\section*{Does the Weyl--Titchmarsh formula survive an absorbing potential?}

\textbf{Question.} Take $-y''+qy=zy$ on $x\ge 0$, with $q$ real and limit point at infinity. For $\operatorname{Im}z>0$ let $\psi$ be the square-integrable solution and put $m(z)=\psi'(0)/\psi(0)$. Then
\begin{equation}\label{herg}
\operatorname{Im}m=\operatorname{Im}z\,\frac{\int_0^\infty|\psi|^2\,dx}{|\psi(0)|^2},
\end{equation}
so $m$ is a Herglotz function: it is analytic and maps the upper half-plane into itself. The Dirichlet spectral measure is the weak limit of $\pi^{-1}\operatorname{Im}m(\lambda+i\epsilon)\,d\lambda$ as $\epsilon\downarrow0$. For a potential of finite range with Jost function $f$ it is
\begin{equation}\label{rho}
\frac{d\rho}{d\lambda}=\frac{k}{\pi|f(k)|^2}\,\Theta(\lambda)+\sum_n c_n\,\delta(\lambda-\lambda_n),\qquad k=\sqrt\lambda .
\end{equation}
Here $\Theta$ is the unit step and $1/c_n=\int_0^\infty\varphi_n^2\,dx$, the bound states being normalised by $\varphi_n(0)=0$, $\varphi_n'(0)=1$.

I want to model electron attachment to a sodium cluster by a square well, with an imaginary part that removes the electrons that attach. Where does the derivation use that $q$ is real? What is the first correction to \eqref{rho}, and how large is it for such a cluster?

\bigskip
\textbf{Answer.} The reality of $q$ enters \eqref{herg} through the balance of the current $\operatorname{Im}(\bar\psi\psi')$. Absorption adds a positive term to that balance, changes the continuum density at first order, and spreads each point mass into a Lorentzian.

\subsection*{Model and conventions}

Consider one electron in an $s$ wave, with $x$ the distance from the centre of the cluster and $y$ equal to $x$ times the radial wave function. The potential energy is $-V_0-iU$ for $x<a$ and zero outside. With time dependence $e^{-iEt/\hbar}$, $U>0$ removes probability, and we count this loss as attachment. Define
\begin{equation}
z=k^2=\frac{2m_eE}{\hbar^2},\qquad v=\frac{2m_eV_0}{\hbar^2},\qquad w=\frac{2m_eU}{\hbar^2},
\end{equation}
so that $q=-v-iw$ inside the well. Take $\operatorname{Im}k\ge0$, with $k>0$ on the upper side of the positive $z$ axis.

Normalise $\psi=e^{ikx}$ for $x\ge a$, and write $f(k)=\psi(0)$ and $u=\psi/f$. For $\operatorname{Im}k>0$ the other exterior solution grows, so $\psi$ is unique up to a factor for any $w$. Inside, with $K^2=k^2+v+iw$,
\begin{equation}
\psi=e^{ika}\Big[\cos K(x-a)+\frac{ik}{K}\sin K(x-a)\Big],
\end{equation}
which gives
\begin{equation}\label{closed}
f=e^{ika}\Big[\cos Ka-\frac{ik}{K}\sin Ka\Big],\qquad
m=\frac{K\sin Ka+ik\cos Ka}{\cos Ka-(ik/K)\sin Ka}.
\end{equation}
A subscript $0$ on a function means $w=0$.

\subsection*{Where the assumption enters}

The differential equation gives $[\operatorname{Im}(\bar\psi\psi')]'=(\operatorname{Im}q-\operatorname{Im}z)|\psi|^2$. Integrating from $0$ to any $X\ge a$,
\begin{equation}\label{balance}
\operatorname{Im}(\bar\psi\psi')\big|_{0}=\operatorname{Im}(\bar\psi\psi')\big|_{X}+\operatorname{Im}z\int_0^X|\psi|^2dx+w\int_0^a|\psi|^2dx .
\end{equation}
Setting the last term to zero is the step that needs a real $q$. If we keep it and let $X\to\infty$ at $\operatorname{Im}z>0$, equation \eqref{herg} becomes
\begin{equation}
\operatorname{Im}m=\operatorname{Im}z\int_0^\infty|u|^2dx+w\int_0^a|u|^2dx .
\end{equation}
On the positive real axis the current at $X$ equals $k$, so
\begin{equation}\label{axis}
\operatorname{Im}m(k^2+i0)=\frac{k}{|f|^2}+w\int_0^a|u|^2dx .
\end{equation}

For $w>0$ the right side of \eqref{balance} is positive throughout $\operatorname{Im}z\ge0$, so $\psi(0)$ cannot vanish there. Hence $m$ is still a Herglotz function, and it is continuous up to the real axis. Its measure has the density $\pi^{-1}\operatorname{Im}m$ and no point masses. The operator is no longer self-adjoint, so the spectral theorem does not identify this measure as its spectral measure.

\subsection*{First correction in the continuum}

The last term of \eqref{axis} is not the whole first-order correction, because $f$ depends on $w$ too. To find the whole of it, compare $u$ and $u_0$ at the same $z$. Inside the well $(uu_0'-u'u_0)'=iw\,uu_0$. This Wronskian equals $m_0-m$ at the origin and vanishes at $x=a$, where both functions have logarithmic derivative $ik$. Therefore
\begin{equation}\label{wron}
m-m_0=iw\int_0^a uu_0\,dx=iwJ+O(w^2),\qquad J=\int_0^a u_0^2\,dx .
\end{equation}
The expansion holds at fixed $k$ with $f_0(k)\ne0$, where $m$ is analytic in $w$ near $w=0$. By \eqref{closed} this includes every $k>0$. With $p=\sqrt{k^2+v}$, integration gives
\begin{equation}
J=\frac{\dfrac a2\Big(1-\dfrac{k^2}{p^2}\Big)+\Big(1+\dfrac{k^2}{p^2}\Big)\dfrac{\sin2pa}{4p}-\dfrac{ik}{p^2}\sin^2pa}{\big[\cos pa-(ik/p)\sin pa\big]^2}.
\end{equation}
The corrected continuum density is
\begin{equation}\label{first}
\frac1\pi\operatorname{Im}m=\frac{k}{\pi|f_0|^2}\big[1+\Delta_1+O(w^2)\big],\qquad
\Delta_1=\frac{w|f_0|^2}{k}\operatorname{Re}J ,
\end{equation}
where $|f_0|^2=\cos^2pa+(k/p)^2\sin^2pa$.

If $\cos(\sqrt v\,a)\ne0$, the density in \eqref{rho} vanishes linearly as $k\to0$, whereas $J$ tends to a positive constant. The relative correction then grows as
\begin{equation}\label{kc}
\Delta_1\sim\frac{k_c}{k},\qquad k_c=w\Big[\frac a2+\frac{\sin(2\sqrt v\,a)}{4\sqrt v}\Big].
\end{equation}

\subsection*{Relation to the attachment probability}

Let $\varphi$ be the solution with $\varphi(0)=0$ and $\varphi'(0)=1$. Outside the well it is $[f(-k)e^{ikx}-f(k)e^{-ikx}]/(2ik)$, so the ratio of outgoing to incoming flux is $|f(-k)/f(k)|^2$. The current balance for $\varphi$ reads $(|f(-k)|^2-|f(k)|^2)/(4k)=-w\int_0^a|\varphi|^2dx$. The attachment probability is thus
\begin{equation}\label{att}
A=1-\Big|\frac{f(-k)}{f(k)}\Big|^2=\frac{4kw}{|f|^2}\int_0^a|\varphi|^2dx .
\end{equation}
With $\varphi_0=\sin(px)/p$ inside, its first-order value is
\begin{equation}\label{attone}
A_1=\frac{4kw}{p^2|f_0|^2}\Big[\frac a2-\frac{\sin2pa}{4p}\Big].
\end{equation}

For $z>0$, the function $\operatorname{Im}u_0$ solves the real equation with initial value $0$ and slope $k/|f_0|^2$, so it equals $k\varphi_0/|f_0|^2$. Subtract the last term of \eqref{axis} from the imaginary part of \eqref{wron} and use $\operatorname{Re}(u_0^2)-|u_0|^2=-2(\operatorname{Im}u_0)^2$. The result is
\begin{equation}
\frac{k}{|f|^2}=\frac{k}{|f_0|^2}\Big[1-\frac{A_1}{2}+O(w^2)\Big].
\end{equation}
The two expressions $\operatorname{Im}m$ and $k/|f|^2$, equal for real $q$, therefore separate at first order: one changes by the fraction $\Delta_1$, the other by $-A_1/2$.

\subsection*{First correction to the point masses}

At a bound state $\lambda_n=-\kappa^2$, the function $m_0$ has a simple pole, $m_0\simeq c_n/(\lambda_n-z)$, and we expand the position of the pole instead. Apply the Wronskian step to $\varphi_n$ and the perturbed eigenfunction $\tilde\varphi_n$, whose eigenvalue is $z_n$. Both vanish at the origin and at infinity, so $(z_n-\lambda_n)\int_0^\infty\tilde\varphi_n\varphi_n\,dx=-iw\int_0^a\tilde\varphi_n\varphi_n\,dx$. Hence
\begin{equation}
z_n=\lambda_n-iwP_n+O(w^2),\qquad P_n=c_n\int_0^a\varphi_n^2\,dx ,
\end{equation}
where $P_n$ is the probability of finding the bound electron inside the well. To leading order as $w\to0$, with $\lambda-\lambda_n$ of order $w$,
\begin{equation}
\frac1\pi\operatorname{Im}m\simeq\frac{c_n}{\pi}\,\frac{wP_n}{(\lambda-\lambda_n)^2+(wP_n)^2}.
\end{equation}
This Lorentzian has weight $c_n$ and a full width at half maximum of $2UP_n$ in energy.

The matching condition $p\cot pa=-\kappa$, with $p^2=v-\kappa^2$, implies $\sin^2pa=p^2/v$. The integral of $p^2\varphi_n^2$ is then $a/2+\kappa/(2v)$ inside the well and $p^2/(2\kappa v)$ outside, so
\begin{equation}
c_n=\frac{2\kappa p^2}{1+\kappa a},\qquad P_n=1-\frac{p^2}{v(1+\kappa a)} .
\end{equation}

\subsection*{Size for the model cluster}

Take the depth $V_0$ as the work function of polycrystalline sodium, 2.75 eV (compiled value, Tran 2019), plus an assumed Fermi energy of 3 eV. This makes $V_0$ equal to 5.75 eV. Assume also a radius $a$ of 0.7 nm and an absorption strength $U$ of 20 meV. The numbers below belong to this model.

In the table, $\Delta_1$ and $A_1$ come from \eqref{first} and \eqref{attone}. The unexpanded values $\Delta=\operatorname{Im}m/\operatorname{Im}m_0-1$ and $A$ come from \eqref{closed} and \eqref{att}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$E$ (eV) & $\operatorname{Im}m_0$ (nm$^{-1}$) & $\Delta_1$ (\%) & $\Delta$ (\%) & $A_1$ (\%) & $A$ (\%)\\
\hline
0.01 & 1.09 & 33.6 & 33.5 & 0.562 & 0.561\\
0.1 & 2.99 & 10.1 & 10.1 & 1.51 & 1.50\\
1 & 5.17 & 3.00 & 2.98 & 2.17 & 2.15\\
\hline
\end{tabular}
\end{center}

At these three energies each first-order entry agrees with its unexpanded value to within 2\% of that value. At 0.1 eV the density $\pi^{-1}\operatorname{Im}m$ rises by 10.1\% to first order, while $k/|f|^2$ falls by 0.76\%. The threshold form \eqref{kc} of the correction equals the uncorrected density at the energy $\hbar^2k_c^2/(2m_e)$, which is 1.1 meV.

The growth of the relative correction as $k_c/k$ in \eqref{kc} can be seen by plotting $\operatorname{Im}m$ against energy with and without absorption, for $V_0$ of 5.75 eV, $a$ of 0.7 nm and $U$ of 20 meV. Toward threshold $\operatorname{Im}m_0$ vanishes as $\sqrt E$, whereas $\operatorname{Im}m$ levels off near 0.38 nm$^{-1}$, so absorption supplies most of the density to the left of the line $k=k_c$. The first-order form \eqref{first} follows the unexpanded curve even there, where $\Delta_1$ exceeds one.

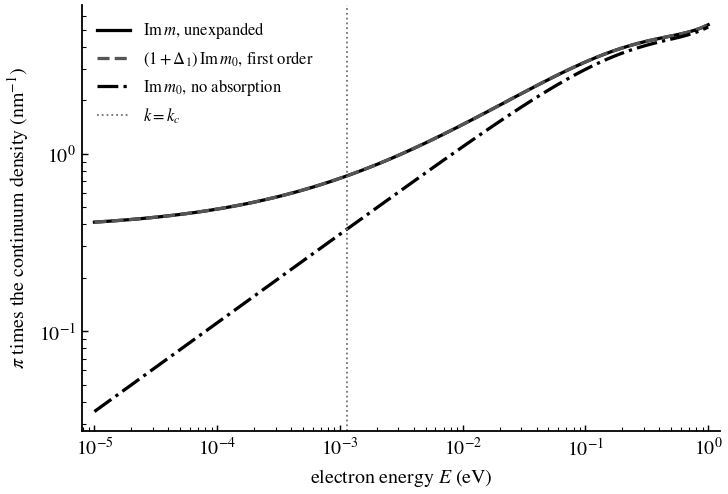

The well has $\sqrt v\,a$ equal to 8.60, between $5\pi/2$ and $7\pi/2$, so it holds three $s$ levels. The highest is bound by 0.559 eV and has $P_3$ equal to 0.755. Its point mass in \eqref{rho} becomes a Lorentzian of full width 30.2 meV.